**Question.** A vapour at 600 K consists of model Y–X–Y molecules with the masses of ZnCl$_2$: $m_X$ = 64 amu, $m_Y$ = 35 amu. Assume a linear equilibrium structure, a bond length $r$ = 2.1 Å and a bending wavenumber $\omega_2/2\pi c$ = 100 cm$^{-1}$. With $r_g$ a thermally averaged internuclear distance, how does the shrinkage $\delta=2r_g(XY)-r_g(Y\cdots Y)$ respond to anharmonic stretching, heating, a stiffer bend, longer bonds and a heavier isotope?

**Premises.** Distances are expanded to second order in the displacements. Second moments are those of harmonic vibrations in thermal equilibrium, without vibration–rotation coupling. Isotopes share one potential.

**Why anharmonicity cancels.** A pair with equilibrium separation $R$ and relative displacements $\Delta z$ along the axis and $\rho$ across it is $\sqrt{(R+\Delta z)^2+\rho^2}$ apart. Hence

$$r_g=R+\langle\Delta z\rangle+K,\qquad K=\frac{\langle\rho^2\rangle}{2R}.$$

Anharmonic stretching shifts $\langle\Delta z\rangle$. But the two bonds' $\Delta z$ add up to that of $Y\cdots Y$, leaving $\delta=2K_{XY}-K_{YY}$. At this order the response is zero.

**Why $K_{YY}$ vanishes.** The Eckart condition of no overall rotation makes the transverse displacements of the two Y atoms equal. Atom X moves against both, with transverse offset $\mathbf q$ and reduced mass $\mu_b=2m_Xm_Y/(m_X+2m_Y)$. The deviation from linearity is $\theta=2|\mathbf q|/r$, so a bending potential $f\theta^2/2$ gives $\omega_2=(2/r)\sqrt{f/\mu_b}$.

**The bend counts twice.** Each of the two components of $\mathbf q$ has mean square $(\hbar/2\mu_b\omega_2)\coth x$, where $x=\hbar\omega_2/2k_BT$. Therefore

$$\delta=\frac{\langle q^2\rangle}{r}=\frac{\hbar}{\mu_b\omega_2r}\coth x=\frac{r\langle\theta^2\rangle}{4}.$$

A rigid molecule bent by $\theta$ has $\delta=2r[1-\cos(\theta/2)]\approx r\theta^2/4$. The averaged distances thus mimic a bend of $\sqrt{\langle\theta^2\rangle}$, although $\langle\mathbf q\rangle=0$. The model gives $\delta$ = 4.02 pm and an apparent bend of 15.9°.

**What is held fixed.** The frequency changes with $f$, $\mu_b$ and $r$, so eliminate it before varying them separately:

$$\delta=\frac{\hbar}{2\sqrt{f\mu_b}}\coth\frac{\hbar\sqrt{f/\mu_b}}{rk_BT}.$$

**Reasoning first.** For $x\ll1$, equipartition gives $\langle\theta^2\rangle=2k_BT/f$ and $\delta=rk_BT/2f$. Shrinkage grows in proportion to temperature and bond length, doubling $f$ halves it, and mass drops out. For $x\gg1$, zero-point motion leaves $\delta=\hbar/(2\sqrt{f\mu_b})$: temperature and length drop out, and heavier atoms shrink the molecule less.

Logarithmic differentiation joins these limits:

$$d\ln\delta=s\,d\ln T+s\,d\ln r-\frac{1+s}{2}\,d\ln f-\frac{1-s}{2}\,d\ln\mu_b,\qquad s=\frac{2x}{\sinh 2x}.$$

Since $0<s<1$ for $x>0$, none of the four slopes changes sign. The model has $s$ = 0.990 at 600 K and should respond almost classically. Cooled to 30 K, it has $s$ = 0.0793 and $\delta$ = 0.488 pm, and should be more sensitive to mass.

The shrinkage $\delta$ is plotted against temperature on logarithmic axes, with $f$, $\mu_b$ and $r$ held at the model's values, so the slope of the full curve is $s$. The curve rises from the zero-point plateau at 0.480 pm and approaches the mass-independent equipartition line $rk_BT/2f$ from above. The two limits cross at $x=1$, or 72 K, which puts 30 K near the plateau and 600 K well into the classical regime.

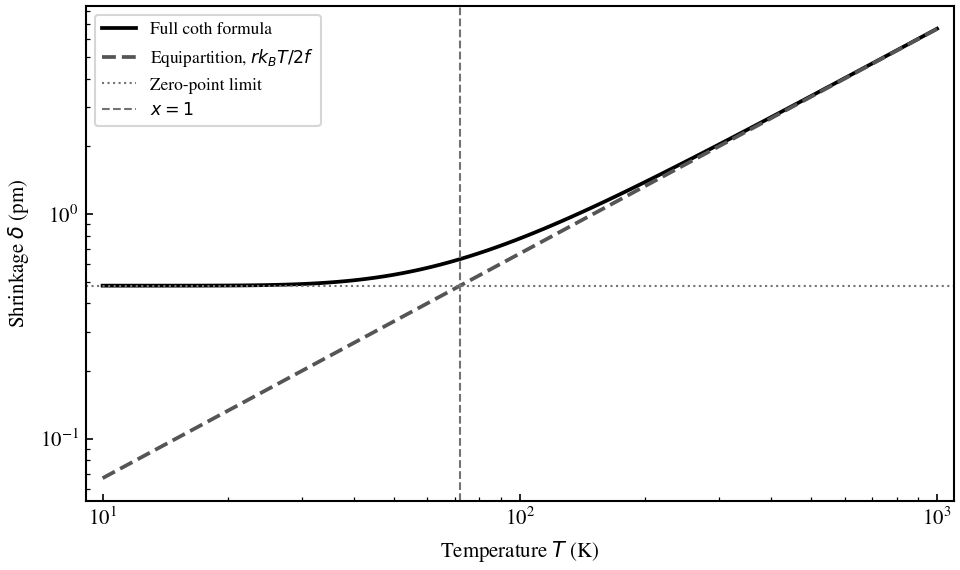

**Then calculation.** Multiplying a parameter by $\lambda$ changes $\delta$ by an estimated fraction $\lambda^p-1$, where $p$ is its initial slope. The last column uses the coth formula. The starting temperature is 600 K unless stated.

| Change | Slope $p$ | Estimate (%) | Calculated (%) |
|---|---|---|---|
| Heat to 900 K | 0.990 | +49.4 | +49.6 |
| Multiply $f$ by 2 | −0.995 | −49.8 | −49.8 |
| Multiply $r$ by 1.1 | 0.990 | +9.90 | +9.91 |
| Raise $m_Y$ to 37 amu | −0.00476 | −0.0124 | −0.0123 |
| Same substitution at 30 K | −0.460 | −1.20 | −1.19 |

Cooling reduces the shrinkage but magnifies its relative isotope shift 97-fold, because mass enters through the quantum correction to equipartition.